# Logarithmic threshold drift from interface traps: limits and scaling

## Premises and dimensions

**Student:** A trap empties exponentially in time. How can a collection of them move a threshold logarithmically?

**Lecturer:** Through the spread of their rates. Take an n-channel MOSFET at temperature $T$, and measure the trap depth $E$ downward from the conduction-band edge at the interface. We use four premises.

1. The trap density $D_{it}$, per unit area and unit energy, is constant for $0<E<W$ and zero at greater depth.
2. Every trap holds one electron at $t=0$.
3. Each trap emits independently at the rate $r=\nu e^{-E/kT}$, where $k$ is Boltzmann's constant and the attempt rate $\nu$ is independent of depth, field and temperature.
4. Emitted electrons are removed, and the traps capture neither electrons nor holes.

**Student:** But reading a threshold brings electrons to the interface, against your fourth premise.

**Lecturer:** We therefore define $V_T(t)$ as the gate voltage that gives a fixed inversion band bending with the trap charge held at its value at time $t$. Every other charge at that band bending, including that of the dopants, is taken to be the same at all times. By Gauss's law, an interface charge $Q$ per unit area contributes $-Q/C_{ox}$ to the gate voltage, with $C_{ox}$ the oxide capacitance per unit area. Emitting $N$ electrons per unit area raises $Q$ by $qN$, where $q>0$ is the elementary charge. The threshold changes by $-qN/C_{ox}$: it falls.

**Student:** Then dimensional analysis should finish the job.

**Lecturer:** It fixes the scale. Independent traps make $N$ proportional to $D_{it}$, so $N/D_{it}$ is an energy built from $kT$, $W$, $\nu$ and $t$. These four quantities carry two dimensions, energy and time, which leaves two dimensionless groups:

$$x=\nu t,\qquad w=\frac{W}{kT}.$$

Writing $N=D_{it}kT\,F(x,w)$ gives

$$V_T(t)-V_T(0)=-V_0F(x,w),\qquad V_0=\frac{qD_{it}kT}{C_{ox}}. \tag{1}$$

The function $F$ has to come from the kinetics.

## The emission front

**Lecturer:** The occupancy obeys $df/dt=-rf$ with $f(0)=1$, so

$$f=e^{-rt}=\exp\!\left[-e^{(E_*-E)/kT}\right],\qquad E_*=kT\ln(\nu t).$$

Traps much shallower than $E_*$ are empty and those much deeper are full. At $E_*$ itself, $f=1/e$.

**Student:** That front is no step. Between $f=1/10$ and $f=9/10$ it spans $kT\ln[\ln 10/\ln(10/9)]$, or 3.08 times $kT$. Why may I count traps as if it were sharp?

**Lecturer:** Because $f$ depends on depth and time through the difference $E-E_*$. Multiplying $t$ by $\lambda$ moves the profile deeper by $kT\ln\lambda$ without changing its shape. While the front is far from both ends of the band, that empties $D_{it}kT\ln\lambda$ traps per unit area, whatever the shape.

To include the ends, integrate $1-f$ over the band. With $z=rt$ and $dE=-kT\,dz/z$,

$$F=\int_y^x\frac{1-e^{-z}}{z}\,dz=w+\mathrm{E}_1(x)-\mathrm{E}_1(y),\qquad y=xe^{-w}. \tag{2}$$

Here $y=r_Wt$, with $r_W=\nu e^{-w}$ the slowest rate, and $\mathrm{E}_1(z)=\int_z^\infty e^{-u}\,du/u$ is the exponential integral. It is smaller than $e^{-z}/z$ and has the expansions

$$\mathrm{E}_1(z)=-\gamma-\ln z+z-\frac{z^2}{4}+\dots\quad(z\ll1),$$

$$\mathrm{E}_1(z)=\frac{e^{-z}}{z}\left(1-\frac1z+\dots\right)\quad(z\gg1),$$

where $\gamma$ is Euler's constant, 0.5772. Differentiating (2) gives the slope on a logarithmic time axis:

$$s=\frac{\partial F}{\partial\ln t}=e^{-y}-e^{-x}. \tag{3}$$

Logarithmic drift is a plateau of $s$ at unity.

## Short and long times

**Student:** A logarithm diverges at both zero and infinite time, yet the number of traps is finite.

**Lecturer:** Equation (2) cuts off both divergences. For a wide band, $w\gg1$, it has three regimes.

At early times, $x\ll1$, even the fastest traps are mostly full, and the drift starts linearly:

$$F\simeq(1-e^{-w})\,x-\tfrac14(1-e^{-2w})\,x^2.$$

At intermediate times, $y\ll1\ll x$,

$$F\simeq\ln x+\gamma+\frac{e^{-x}}{x}-y.$$

The last two terms are the leading corrections from the shallow and deep ends. The width of the front leaves the constant $\gamma$: a sharp step emptying the same number of traps would lie at $E_*+\gamma kT$.

At late times, $y\gg1$,

$$F\simeq w-\frac{e^{-y}}{y},$$

so the total shift saturates at $-qD_{it}W/C_{ox}$, which is independent of temperature.

Define the crossovers as the times at which the line $\ln x+\gamma$ reaches $0$ and $w$:

$$t_{\rm on}=\frac{e^{-\gamma}}{\nu},\qquad t_{\rm off}=\frac{e^{w-\gamma}}{\nu}.$$

They are $w/\ln10$ decades apart.

**Student:** Your line still contains $\nu$. Must I know it to predict a drift?

**Lecturer:** It cancels between two times. Let $L=\ln(t_2/t_1)$ with $t_2>t_1$, and let subscripts 1 and 2 on $x$ and $y$ refer to those times. The change of $F$ is

$$\Delta F=\int_{t_1}^{t_2}s\,\frac{dt}{t}. \tag{4}$$

On the plateau $\Delta F\simeq L$, so

$$\boxed{\Delta V=V_T(t_2)-V_T(t_1)\simeq-\frac{qD_{it}kT}{C_{ox}}\ln\frac{t_2}{t_1}} \tag{5}$$

Since $0<1-s<e^{-x}+y$, integration bounds the error:

$$0<L-\Delta F<\frac{e^{-x_1}}{x_1}+y_2. \tag{6}$$

You need $\nu$ to check the conditions $x_1\gg1$ and $y_2\ll1$, and to locate the traps that emit.

## Numbers for a 4H-SiC transistor

**Student:** Then check them for a 4H-SiC n-MOSFET at 77 K, from 10⁻⁶ s to 1 s.

**Lecturer:** We model it with assumed parameters: a trap density of 10¹² cm⁻² eV⁻¹, an attempt rate of 10¹² s⁻¹, a trap band of width 0.3 eV, and an oxide 50 nm thick with relative permittivity 3.9. The results belong to this model. The trap band fits within the upper half of the compiled 4H-SiC band gap, 3.26 eV (Deguchi 2016, temperature not stated).

| Quantity | Value |
|---|---|
| $kT$ | 6.64 meV |
| $C_{ox}$ | 69.1 nF/cm² |
| $V_0$ | 15.4 mV |
| $w$ | 45.2 |
| $L$ | 13.8 |
| $x_1$ | 1.00 × 10⁶ |
| $y_2$ | 2.31 × 10⁻⁸ |
| $t_{\rm on}$ | 5.61 × 10⁻¹³ s |
| $t_{\rm off}$ | 2.43 × 10⁷ s |

The window lies between the crossovers. The first term of the bound (6) is smaller than the second, so the relative error of (5) is below $2y_2/L$, or 3.4 × 10⁻⁹.

The front moves from 91.7 meV to 183 meV, across 2.8 percent of the compiled gap, and releases 9.17 × 10¹⁰ electrons per cm². The threshold falls by 35.4 mV per decade and by 213 mV in all.

This drift is proportional to the trap density and to the oxide thickness. A tenfold larger $\nu$ moves the emitting slice deeper by 15.3 meV and leaves (5) unchanged.

## Narrow and wide bands

**Student:** You assumed $w\gg1$. If I shrink the band, I should recover a single exponential.

**Lecturer:** You do. Expand $1-f$ about the middle of the band, where $z_m=xe^{-w/2}$. Its second derivative with respect to $E/kT$ is $z(1-z)e^{-z}$, and the odd terms integrate to zero, so

$$F=w\,(1-e^{-z_m})+\frac{w^3}{24}\,z_m(1-z_m)\,e^{-z_m}+O(w^5).$$

The first term describes a single level at depth $W/2$.

To find where the plateau forms, maximise (3) over time. The condition $xe^{-x}=ye^{-y}$ gives $x-y=w$, hence

$$s_{\max}=(1-e^{-w})\exp\!\left(-\frac{w}{e^w-1}\right).$$

Its limits are

$$s_{\max}\simeq\frac we\left(1-\frac{w^2}{24}\right)\quad(w\ll1),\qquad s_{\max}\simeq1-(1+w)e^{-w}\quad(w\gg1).$$

The leading forms $w/e$ and $1$ cross at $w=e$. At 77 K that is a band width of 18.0 meV.

## Low and high temperature

**Student:** Cooling slows each trap exponentially. Surely the drift freezes out exponentially too, and your factor $T$ is wrong.

**Lecturer:** Cooling moves the front to shallower traps, whose rates again match the observation time. The slice swept has width $kTL$, and at uniform density the charge follows that width.

Hold $W$, $\nu$ and the time window fixed, with $x_1\gg1$. Equation (2) gives $\Delta F\simeq\mathrm{E}_1(y_1)-\mathrm{E}_1(y_2)$, with an error below $e^{-x_1}/x_1$. The conditions $y_2=1$ and $y_1=1$ define two crossover temperatures,

$$T_a=\frac{W}{k\ln(\nu t_2)},\qquad T_b=\frac{W}{k\ln(\nu t_1)},$$

which are 126 K and 252 K in the model. For $t_2\gg t_1$ they separate three regimes.

- Below $T_a$, once $y_2\ll1$, we have $\Delta F\simeq L-(y_2-y_1)$. The drift is linear in $T$, with a thermally activated correction.
- Between them, where $y_1\ll1\ll y_2$, the band empties during the window, and $\Delta F\simeq w-\ln x_1-\gamma+y_1-e^{-y_2}/y_2$. To leading order $|\Delta V|=(qD_{it}/C_{ox})[W-kT(\ln x_1+\gamma)]$, which decreases on warming.
- Above $T_b$, once $y_1\gg1$, the band is nearly empty before the window opens, and $\Delta F\simeq(e^{-y_1}/y_1)(1-1/y_1)$.

The table compares the fall of the threshold from (5) with $V_0\Delta F$ from the full integral (4).

| $T$ (K) | $w$ | Logarithmic law (mV) | Full integral (mV) |
|---|---|---|---|
| 20 | 174 | 55.2 | 55.2 |
| 77 | 45.2 | 213 | 213 |
| 110 | 31.6 | 304 | 303 |
| 200 | 17.4 | 552 | 122 |
| 300 | 11.6 | 829 | 6.51 × 10⁻⁴ |

Within this window the model drifts more at 77 K than at 200 K or 300 K.

Temperature varies continuously in the plot, which shows the fall of the threshold between 10⁻⁶ s and 1 s with $W$ held at 0.3 eV, $\nu$ at 10¹² s⁻¹, and the trap density and oxide unchanged. The full integral (4) follows the straight line of the logarithmic law (5) almost up to $T_a$ and peaks near there. It then decreases as more of the band empties before the window opens, and little drift is left above $T_b$.

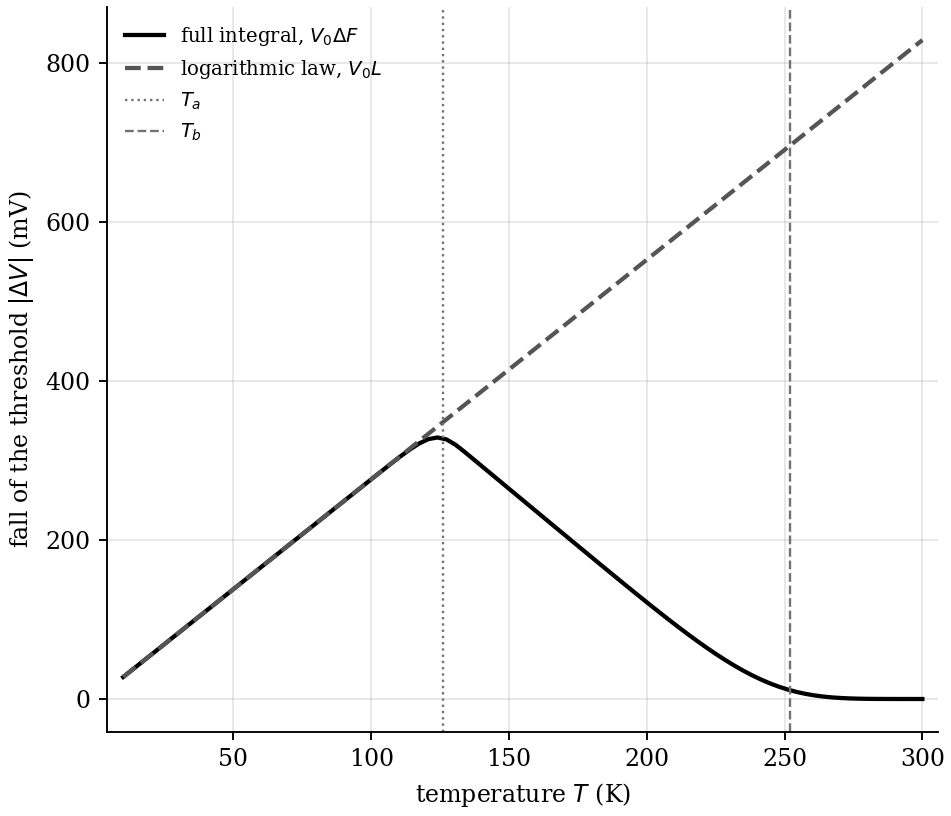

## Weak and strong recapture

**Student:** Now leave some electrons at the interface. Does the logarithm survive?

**Lecturer:** Replace the fourth premise by an electron capture rate $c$, constant in time and equal for all empty traps. Let $E_F$ be the depth of the electron quasi-Fermi level. Requiring the stationary occupancy $c/(c+r)$ to be the Fermi function, with degeneracy factor one, gives $c=\nu e^{-E_F/kT}$. The equation $df/dt=c(1-f)-rf$ has the solution

$$1-f=\frac{r}{r+c}\left[1-e^{-(r+c)t}\right].$$

Its time derivative is $re^{-rt}e^{-ct}$. The factor $e^{-ct}$ is common to all depths, so it multiplies the slope (3):

$$s=e^{-\rho t}-e^{-(\nu+c)t},\qquad\rho=r_W+c.$$

For $x_1\gg1$ this yields $\Delta F\simeq\mathrm{E}_1(\rho t_1)-\mathrm{E}_1(\rho t_2)$, the same function as before with $\rho t$ in place of $y$.

Weak recapture, $\rho t_2\ll1$, gives $\Delta F\simeq L-\rho(t_2-t_1)$. When $\rho t_1\ll1\ll\rho t_2$, the drift stops inside the window, at $\Delta F\simeq-\ln(\rho t_1)-\gamma+\rho t_1$. For $\rho t_1\gg1$ it is suppressed as $e^{-\rho t_1}/(\rho t_1)$. If $c\gg r_W$, the crossover time is $1/c$, at which $E_*=E_F$: the front has reached the quasi-Fermi level.

For an assumed $E_F$ of 0.15 eV at 77 K, the crossover $1/\rho$ comes at 0.0066 s, and the fall shrinks from 213 mV to 126 mV.

## A sloping trap density

**Student:** That leaves the uniform density. How flat must it be?

**Lecturer:** Return to zero recapture and take $D_{it}(E)=D_0e^{-E/E_0}$ within the band. This adds the group $a=kT/E_0$. Since $e^{-E/E_0}=(z/x)^a$,

$$\frac{dN}{d\ln t}=D_0kT\,x^{-a}\int_y^xz^ae^{-z}\,dz\simeq D_0kT\,\Gamma(1+a)\,x^{-a}$$

for $y\ll1$ and $x\gg1+a$, where $\Gamma$ is the gamma function. The drift is now a power law. Integrating over the window gives

$$\Delta N=D_{it}(E_m)\,kTL\,G,\qquad G=\Gamma(1+a)\,\frac{\sinh(aL/2)}{aL/2},$$

where $E_m=kT\ln(\nu\sqrt{t_1t_2})$ is the middle of the swept slice. Thus (5), evaluated with the density at $E_m$, is multiplied by $G$. For $a\ll1$ and $aL\ll1$,

$$G\simeq1-\gamma a+\left(\frac{L^2}{24}+\frac{\gamma^2}{2}+\frac{\pi^2}{12}\right)a^2.$$

For the opposite limit, write the same result as $\Delta N=D_0kT\,\Gamma(a)\,x_1^{-a}(1-e^{-aL})$. When $aL\gg1$ it becomes independent of $t_2$, with relative correction $-e^{-aL}$.

The slope falls by the factor $e^{aL}$ across the window, so we place the crossover at $aL=1$. There $E_0$ equals the width of the slice, 91.7 meV in our setting. For an assumed $E_0$ of 50 meV, $G$ is 1.08, while the slope falls by a factor of 6.26.

**Student:** So the total drift can agree with (5) to within a tenth although the curve is no straight line against $\ln t$.

**Lecturer:** Yes, that example does so. A constant slope $-V_0$ across the window follows from initially filled, independently emitting traps under three conditions: $\nu t_1\gg1$, $(r_W+c)\,t_2\ll1$, and a density that is constant over the whole band $0<E<W$.